# Negative-energy contributions to transition amplitudes

## 1. Premises

Use atomic units: $\hbar=m=e=4\pi\varepsilon_0=1$, $c=1/\alpha$. The Dirac matrices are $\boldsymbol\alpha,\beta$. The electrons of an ion of nuclear charge $Z$ have the Hamiltonian

$$H=\sum_j h_j+V,\qquad h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2+V_0,\qquad V_0=-\frac Zr+U(r),$$

$$V=\sum_{j<l}\Big(\frac1{r_{jl}}-\boldsymbol\alpha_j\cdot\mathsf D_{jl}\cdot\boldsymbol\alpha_l\Big)-\sum_jU(r_j),\qquad D_{\mu\nu}(\mathbf r)=\frac{\delta_{\mu\nu}}r-\frac12\partial_\mu\partial_\nu r .$$

The interaction is instantaneous, Coulomb plus Breit, with $\mathsf D_{jl}=\mathsf D(\mathbf r_j-\mathbf r_l)$. The screening potential $U$ is chosen freely. It cancels in $H$, but through $h$ it defines the positive- and negative-energy states.

Let $P$ project on states with every electron at positive energy, and $Q=1-P$. The *no-pair* states $a,b$ are eigenstates of $PHP$, with $\omega=E_a-E_b>0$. A real, divergence-free mode function $\mathbf A$ gives the no-pair amplitude

$$M=\langle b|T|a\rangle,\qquad T=\sum_j c\,\boldsymbol\alpha_j\cdot\mathbf A(\mathbf r_j).$$

We work to leading order in $Z\alpha\ll1$ and take all momenta, intermediate ones included, small compared with $c$. Orders in $Z$ follow from $r\sim1/Z$, $p\sim Z$ and $V\sim U\sim Z$.

## 2. The pair term

In the vacuum the negative-energy levels are filled. The operator $T$ can lift an electron out of one, and $V$ can drop a bound electron into the hole, or vice versa. The intermediate state holds an extra pair, so its energy denominator is $-2c^2$. The exchange of the two electrons gives a second minus sign. To first order in $QVP$ the amplitude gains

$$\delta M=X+Y,\qquad X=\frac{\langle b|TQV|a\rangle}{2c^2},\qquad Y=\frac{\langle b|VQT|a\rangle}{2c^2}.\tag{1}$$

As $T$ is a one-electron operator, $Q$ acts here as $\sum|n_-\rangle\langle n_-|$, summed over states with one electron at negative energy.

## 3. Reduction to an effective operator

Solving the Dirac equation for the small component at energies near $\pm c^2$ gives

$$u_+=\begin{pmatrix}\varphi\\ \boldsymbol\sigma\cdot\mathbf p\,\varphi/2c\end{pmatrix},\qquad u_-=\begin{pmatrix}-\boldsymbol\sigma\cdot\mathbf p\,\chi/2c\\ \chi\end{pmatrix}.$$

The spinors $\chi$ form a complete set, so the sum over $n_-$ becomes a product of two-component blocks. For the coupling and for a scalar function $f(\mathbf r)$ these are

$$(c\,\boldsymbol\alpha\cdot\mathbf A)_{\mp\pm}=c\,\boldsymbol\sigma\cdot\mathbf A,\qquad f_{-+}=\frac{[f,\boldsymbol\sigma\cdot\mathbf p]}{2c}=\frac{i\,\boldsymbol\sigma\cdot\nabla f}{2c}=-f_{+-}.$$

In the Breit term, electron $j$ changes its sign of energy while electron $l$ stays positive. Use $\sigma_\mu\sigma_\nu=\delta_{\mu\nu}+i\epsilon_{\mu\nu\tau}\sigma_\tau$ and $\partial_\nu D_{\mu\nu}=0$. The gradient term of $\mathsf D$ has no curl, so

$$(\mathsf D_{jl}\cdot\boldsymbol\alpha_l)_{++}=\frac{\{\mathsf D_{jl}\cdot\boldsymbol\sigma_l,\ \boldsymbol\sigma_l\cdot\mathbf p_l\}}{2c}=\frac1c\Big(\mathsf D_{jl}\cdot\mathbf p_l+\frac12\nabla_j\frac1{r_{jl}}\times\boldsymbol\sigma_l\Big).$$

Electron $j$ therefore sees a scalar and a vector potential,

$$f_j=\sum_{l\ne j}\frac1{r_{jl}}-U(r_j),\qquad \mathbf W_j=-\frac1{c^2}\sum_{l\ne j}\Big(\mathsf D_{jl}\cdot\mathbf p_l+\frac12\nabla_j\frac1{r_{jl}}\times\boldsymbol\sigma_l\Big),$$

and its blocks of $V$ are $V_{\mp\pm}=c\,\boldsymbol\sigma_j\cdot\mathbf W_j\pm i\,\boldsymbol\sigma_j\cdot\nabla_jf_j/2c$. Both parts are of order $Z^2/c$, so

$$X,\ Y\sim Z^2\alpha^2|\mathbf A|.\tag{2}$$

Inserting the blocks in (1) gives $\delta M=\langle b|\delta T|a\rangle$ between non-relativistic states. With $\mathbf A_j=\mathbf A(\mathbf r_j)$,

$$\delta T=\sum_j\Big(\frac{i}{4c^2}[\boldsymbol\sigma_j\cdot\mathbf A_j,\boldsymbol\sigma_j\cdot\nabla_jf_j]+\frac12\{\boldsymbol\sigma_j\cdot\mathbf A_j,\boldsymbol\sigma_j\cdot\mathbf W_j\}\Big)=\sum_j\Big(\frac{\boldsymbol\sigma_j\cdot(\nabla_jf_j\times\mathbf A_j)}{2c^2}+\mathbf A_j\cdot\mathbf W_j\Big).$$

Written out, with sums over ordered pairs,

$$\begin{aligned}\delta T={}&\frac1{2c^2}\sum_{j\ne l}(\boldsymbol\sigma_j+\boldsymbol\sigma_l)\cdot\Big(\nabla_j\frac1{r_{jl}}\times\mathbf A_j\Big)-\frac1{c^2}\sum_{j\ne l}\mathbf A_j\cdot\mathsf D_{jl}\cdot\mathbf p_l\\&-\frac1{2c^2}\sum_j\boldsymbol\sigma_j\cdot\big(\nabla U(r_j)\times\mathbf A_j\big).\end{aligned}\tag{3}$$

In the first sum, $\boldsymbol\sigma_j$ comes from the Coulomb interaction and $\boldsymbol\sigma_l$ from the Breit interaction.

## 4. The M1 amplitude $2\,^3S_1\to1\,^1S_0$ of a two-electron ion

The M1 mode is $\mathbf A=\frac12Bw\,\hat{\mathbf z}\times\mathbf r$, with $w=3j_1(kr)/kr\simeq1-k^2r^2/10$ and $k=\omega/c$. Its non-relativistic coupling $\frac12B(L_z+2S_z)$ conserves total spin, so the amplitude starts at a higher order in $Z\alpha$.

**No-pair amplitude.** To leading order in $1/Z$ it is the hydrogenic element for $a=2s$, $b=1s$, times a spin factor common to $M$ and $\delta M$, which we drop. Write an orbital as $(G\xi,\,-iF\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\xi)/\sqrt{4\pi}\,r$, with $\xi$ spin up and $G>0$ near the origin. The angular average of $\mathbf A\times\hat{\mathbf r}$ is $-\frac13Bwr\,\hat{\mathbf z}$, so

$$M=-\frac{cB}3\int_0^\infty rw\,(G_bF_a+F_bG_a)\,dr .$$

The radial equations at orbital energy $\varepsilon$ are

$$G'-\frac Gr=\frac{\varepsilon-V_0+c^2}{c}F,\qquad F'+\frac Fr=-\frac{\varepsilon-V_0-c^2}{c}G.$$

Multiplying each by the partner function of the other state and adding gives

$$2c(G_bF_a+F_bG_a)=(G_aG_b+F_aF_b)'-\frac2r(G_aG_b-F_aF_b)-\frac\omega c(F_aG_b-G_aF_b).$$

Let $\langle\cdot\rangle$ denote the non-relativistic $1s$–$2s$ element. From $F\simeq(G'-G/r)/2c$ and the Schrödinger equation,

$$\int F_aF_b\,dr=\frac{\langle p^2\rangle}{4c^2},\qquad\int r(F_aG_b-G_aF_b)\,dr=\frac{\omega\langle r^2\rangle}{2c},\qquad\langle p^2\rangle=2Z\langle r^{-1}\rangle .$$

Integrate by parts, and use orthogonality and $\langle r^{-1}\rangle=4\sqrt2\,Z/27$:

$$M=-\frac B6\Big(\frac{\langle p^2\rangle}{c^2}+\frac{k^2\langle r^2\rangle}2-\frac{\omega^2\langle r^2\rangle}{2c^2}\Big)=-\frac{BZ}{3c^2}\langle r^{-1}\rangle=-\frac{4\sqrt2}{81}(Z\alpha)^2B.\tag{4}$$

**Pair term.** Here $|\mathbf A|\sim B/Z$, so (2) gives terms of order $Z\alpha^2B$. Relative to (4) they are of **order $1/Z$, with no power of $\alpha$**.

The Coulomb and Breit contributions each contain a spin-changing part of this order, proportional to $\boldsymbol\sigma_1-\boldsymbol\sigma_2$. These cancel in (3), whose first two sums conserve the total spin of two electrons. The term in $U$ remains. Since $\hat{\mathbf r}\times(\hat{\mathbf z}\times\hat{\mathbf r})$ averages to $\frac23\hat{\mathbf z}$,

$$\delta M=-\frac B{6c^2}\langle rU'\rangle,\qquad \frac{\delta M}M=-\frac q{2Z}\quad\text{for }U=\frac qr .\tag{5}$$

Thus a term of relative order $1/Z$ survives in a screened basis. For $U=0$, with both interactions kept, it vanishes at this order.

## 5. E1 amplitudes

In the dipole approximation $\mathbf A=\hat{\mathbf z}$. Put $d=\sum_jz_j$. Since $V$ commutes with $d$,

$$T=i\Big[\sum_jh_j,\,d\Big]=i[H,d].\tag{6}$$

The velocity and length forms of the no-pair amplitude are

$$M_{\rm vel}=\langle b|T|a\rangle,\qquad M_{\rm len}=-i\omega\langle b|d|a\rangle .$$

**Pair terms.** Take the first equality of (6) between orbitals whose energies differ by $2c^2$. It gives $d_{+-}=-iT_{+-}/2c^2$ and $d_{-+}=iT_{-+}/2c^2$. Hence

$$\langle b|dQV|a\rangle=-iX,\qquad\langle b|VQd|a\rangle=iY.\tag{7}$$

Applying (1) to $T$ and to $-i\omega d$ yields

$$\delta M_{\rm vel}=X+Y,\qquad\delta M_{\rm len}=\frac{\omega}{2c^2}(Y-X).\tag{8}$$

For an allowed line with a change of principal quantum number, $\omega\sim Z^2$ and $M\sim Z$. By (2), provided the leading terms of $X\pm Y$ do not cancel,

$$\frac{\delta M_{\rm vel}}M\sim Z\alpha^2,\qquad\frac{\delta M_{\rm len}}M\sim Z^3\alpha^4,\qquad\boxed{\frac{\delta M_{\rm vel}}{\delta M_{\rm len}}\sim(Z\alpha)^{-2}}$$

**Gauge dependence.** Insert $P+Q=1$ into the last commutator of (6). The $P$ part gives $M_{\rm len}$. In the $Q$ part, $PHQ=PVQ$, and (7) applies:

$$M_{\rm vel}-M_{\rm len}=i\langle b|VQd-dQV|a\rangle=-\delta M_{\rm vel}.\tag{9}$$

The two no-pair forms differ by the velocity-form pair term. Adding that term restores agreement at order $1/c^2$. By (8), the length form needs no pair correction at this order.

**Spin-changing lines.** For uniform $\mathbf A$ the first sum of (3) cancels for any number of electrons, because $(\nabla_j+\nabla_l)r_{jl}^{-1}=0$. The second sum is spin-free. Between states of different total spin,

$$\delta M_{\rm vel}=-\frac1{2c^2}\Big\langle b\Big|\sum_j\frac{U'(r_j)}{r_j}(\sigma_{jx}y_j-\sigma_{jy}x_j)\Big|a\Big\rangle.\tag{10}$$

## 6. Illustration: C²⁺, $2s2p\,^3P_1\to2s^2\,^1S_0$

**Model.** The nuclear charge is $Z$ = 6. Each state is a single configuration. The closed $1s^2$ shell, taken orthogonal to the valence orbitals, drops out of the one-electron matrix elements. Assume:

- core screening $U=2(1-e^{-\lambda r})/r$, with $\lambda$ = 6;
- hydrogenic valence orbitals of charge $\eta$ = 4;
- a transition energy $\omega$ = 0.25;
- a length amplitude due to the admixture of $2s2p\,^1P_1$, lying $\Delta$ = 0.2 above the triplet, through $H_{\rm so}=\frac12\zeta\sum_j\boldsymbol\ell_j\cdot\boldsymbol\sigma_j$, to first order in $\zeta/\Delta$.

**Radial integrals.** The orbitals are

$$R_{2s}=\frac{\eta^{3/2}}{\sqrt2}\Big(1-\frac{\eta r}2\Big)e^{-\eta r/2},\qquad R_{2p}=\frac{\eta^{5/2}}{2\sqrt6}\,r\,e^{-\eta r/2}.$$

With $r^2U'=-2+2(1+\lambda r)e^{-\lambda r}$ and $\kappa=\eta+\lambda$,

$$\rho=\int R_{2s}R_{2p}\,r^3dr=-\frac{3\sqrt3}\eta,$$

$$K=\int R_{2s}R_{2p}\,U'r^2dr=\frac{\eta^4}{2\sqrt3}\Big(\frac1{\kappa^2}+\frac{2\lambda-\eta}{\kappa^3}-\frac{3\eta\lambda}{\kappa^4}\Big),$$

$$\zeta=\frac1{2c^2}\int R_{2p}^2\,V_0'\,r\,dr=\frac{\eta^5}{48c^2}\Big(\frac{Z-2}{\eta^2}+\frac2{\kappa^2}+\frac{4\lambda}{\kappa^3}\Big).$$

**Angular factors.** Let $\theta_0$ be the spin singlet and $\theta_\mu=\frac12(\boldsymbol\sigma_1-\boldsymbol\sigma_2)_\mu\theta_0$ the Cartesian triplet states. Put $\Phi^\pm_\mu=[p_\mu(1)s(2)\pm s(1)p_\mu(2)]/\sqrt2$. The states with zero projection of total angular momentum are

$$|^1S_0\rangle=s(1)s(2)\,\theta_0,\qquad|^1P_1\rangle=\Phi_z^+\theta_0,\qquad|^3P_1\rangle=\frac{\Phi^-_x\theta_y-\Phi^-_y\theta_x}{\sqrt2}.$$

The spin-changing part of $\sum_j\sigma_{j\mu}O_j$ is $\frac12(\boldsymbol\sigma_1-\boldsymbol\sigma_2)_\mu(O_1-O_2)$. The angular elements are $\langle s|x/r|p_x\rangle=1/\sqrt3$, likewise for $y$ and $z$, and $\langle p_z|\ell_x|p_y\rangle=-\langle p_z|\ell_y|p_x\rangle=i$. Therefore

$$\langle^1P_1|H_{\rm so}|^3P_1\rangle=-\frac{i\zeta}{\sqrt2},\qquad|a\rangle=|^3P_1\rangle+\frac{i\zeta}{\sqrt2\,\Delta}|^1P_1\rangle,\qquad\langle^1S_0|d|^1P_1\rangle=\sqrt{\frac23}\,\rho .$$

These give $M_{\rm len}$. In (10) the two terms contribute equally. The results are

$$M_{\rm len}=\frac{\omega\zeta\rho}{\sqrt3\,\Delta},\qquad\delta M_{\rm vel}=\frac K{\sqrt3\,c^2},\qquad\frac{\delta M_{\rm vel}}{M_{\rm len}}=\frac{K\Delta}{c^2\zeta\,\omega\rho}.$$

The factor $c^2$ cancels against $\zeta$. With $K\sim Z^2$, $c^2\zeta\sim Z^4$, $\rho\sim1/Z$ and $\omega\sim\Delta\sim Z$, the ratio is of order $1/Z$.

**Values of the model,** in atomic units:

| Quantity | Value |
|---|---|
| $\rho$ | −1.30 |
| $K$ | 0.798 |
| $\zeta$ | 3.34 × 10⁻⁴ |
| $M_{\rm len}$ | −3.13 × 10⁻⁴ |
| $\delta M_{\rm vel}$ | 2.45 × 10⁻⁵ |
| $\delta M_{\rm vel}/M_{\rm len}$ | −0.0784 |

For exact eigenstates of $PHP$ with this value of $\delta M_{\rm vel}/M_{\rm len}$, (9) gives $M_{\rm vel}/M_{\rm len}$ = 1.078. The rate is proportional to $|M|^2$, so for such states the no-pair velocity rate exceeds the length rate by 16 percent. In the length form, by (8), $X$ and $Y$ enter multiplied by $\omega/2c^2$ = 6.7 × 10⁻⁶.

By (9) and (10), the gap between the two no-pair forms of this line is set by the screening potential, so the figure shows the excess in amplitude and in rate against $\lambda$, at fixed $Z$ = 6, $\eta$ = 4, $\omega$ = 0.25 and $\Delta$ = 0.2. The gap closes for small $\lambda$, where $U\to0$, and for large $\lambda$, where $U\to2/r$ and $K$ vanishes for these hydrogenic orbitals. It is widest when $\lambda$ is comparable to $\eta$, so the rate excess of 16 percent at the assumed $\lambda$ = 6 lies close to the maximum.

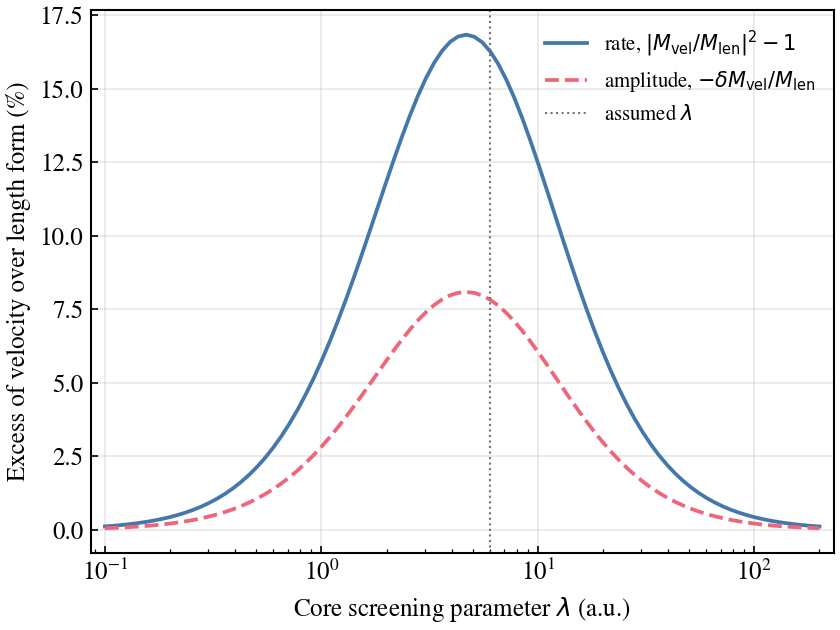

